Dear colleague,

The steady stress in your aluminium power strap follows from its voltage map. Count tension positive, write the effective charge as −|Z*|e, and let Ω be the atomic volume. Assume a void-free, connected metal tree with uniform Ω, Z*, temperature and effective modulus B, initially at zero stress. Its vias pass electrons but block atoms.

1. The voltage formula

The atomic flux is a positive mobility times ∇(Ωσ + e|Z*|V). With every end blocked, no branch carries net atoms at steady state, so Ωσ + e|Z*|V is constant throughout the tree. The fractional change in atomic density is −σ/B. Conservation of atoms with uniform B therefore makes the metal-volume average of σ zero, which fixes the constant:

σ(r) = (e|Z*|/Ω)[Vavg − V(r)],

where Vavg is the metal-volume average of V. Tension peaks where V is lowest.

2. Scaling for the strap

Take a strap of length L, uniform cross-section and resistivity ρ. Current enters at x = 0 with density j₀, and N equal loads draw it off through vias at x = kL/N, k = 1…N. A current-free stub beyond x = L has r times the strap's volume.

The voltage formula gives σ = S·f, with S = e|Z*|ρj₀L/Ω and f a function of x/L, N and r.

Each load at a = k/N contributes (ρj₀L/N)·min(x/L, a) to the voltage drop. Its strap average is (ρj₀L/N)(a − a²/2), and its value at the far end is (ρj₀L/N)a. The stub sits at the far-end potential, so it divides the difference between Vavg and V(L) by 1 + r. Summing over loads,

σ(L) = S(N+1)(2N+1)/[12N²(1+r)],
σ(0) = σ(L) − S(N+1)/(2N).

3. Limits and crossovers

• Loads, at fixed j₀ and r = 0: one load gives σ(L) = S/2. Many loads give (S/6)[1 + 3/(2N) + …]. The correction equals the leading term at N = 3/2, between one and two loads.

• Stub: with σ₀ the value of σ(L) at r = 0, a small stub gives σ₀(1 − r + …) and a large one (σ₀/r)(1 − 1/r + …). The leading forms meet at r = 1. As r grows, σ(0) tends to −S(N+1)/(2N): tension is traded for compression.

• Drive: stress is proportional to |Z*|, ρ, j₀ and L, and to 1/Ω. The steady peak tension reaches a void-formation threshold σc at

(j₀L)c = 12N²(1+r)Ωσc/[e|Z*|ρ(N+1)(2N+1)].

4. Numbers for a model strap

Take N = 4, L = 80 µm, j₀ = 10⁶ A/cm² and r = 0.5. Assumed parameters are |Z*| = 4, ρ = 30 V nm/A, Ω = 0.017 nm³ and σc = 150 MPa.

Then S = 905 MPa. Without the stub, σ(L) = 212 MPa, above σc. With it, σ(L) = 141 MPa, below σc, and σ(0) = −424 MPa. The crossover stub ratio is σ₀/σc − 1 = 0.414; at the chosen r, (j₀L)c = 8490 A/cm.

The steady far-end stress σ(L) is plotted against the stub ratio r on logarithmic axes, with the two leading forms, for N = 4, L = 80 µm, j₀ = 10⁶ A/cm² and the assumed |Z*|, ρ and Ω above. The full result approaches σ₀ for small stubs and σ₀/r for large ones; at r = 1, where these forms meet, it is half of either. It falls below σc = 150 MPa once r exceeds 0.414, well before the large-stub form becomes accurate.

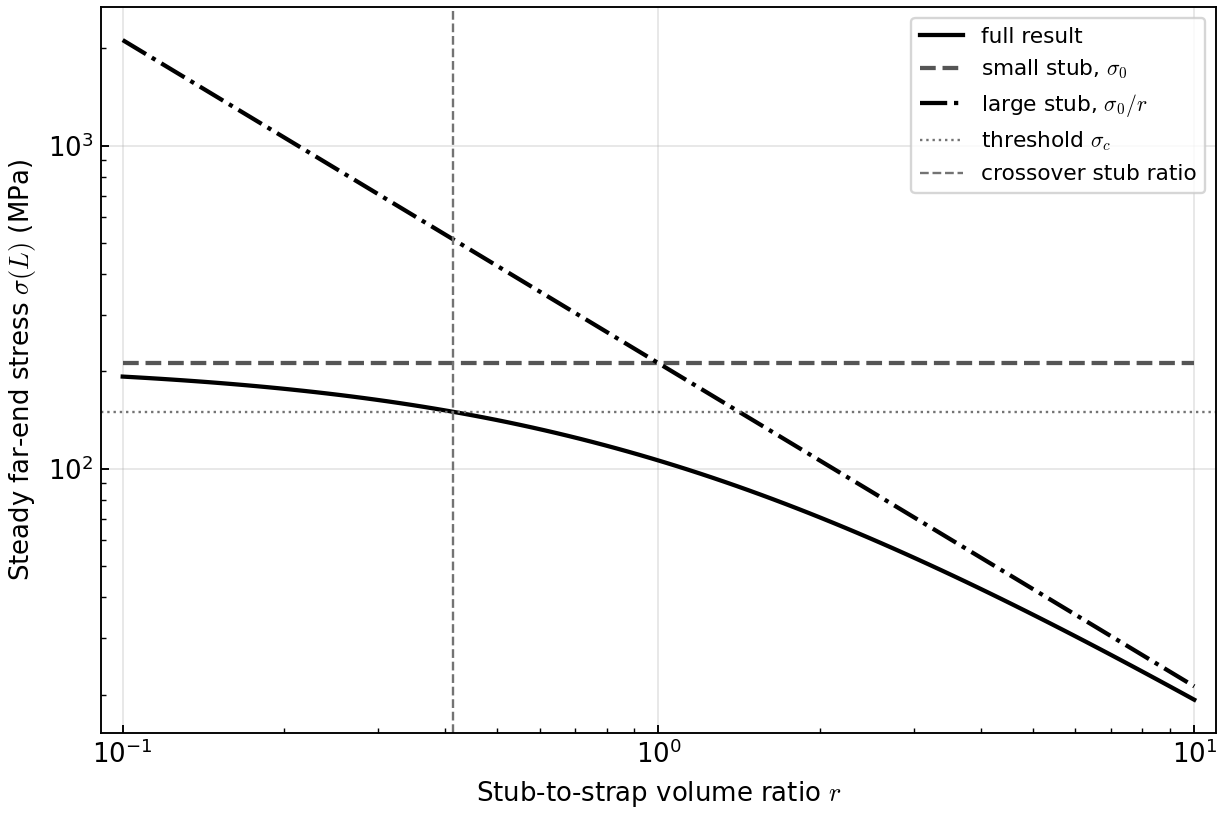

For assumed rigid surroundings, B is the bulk modulus (C11 + 2C12)/3 = 75.9 GPa, from room-temperature values compiled by Blaschke. The largest |σ|/B, at the feed, is 0.559 %, consistent with the linear density–stress relation.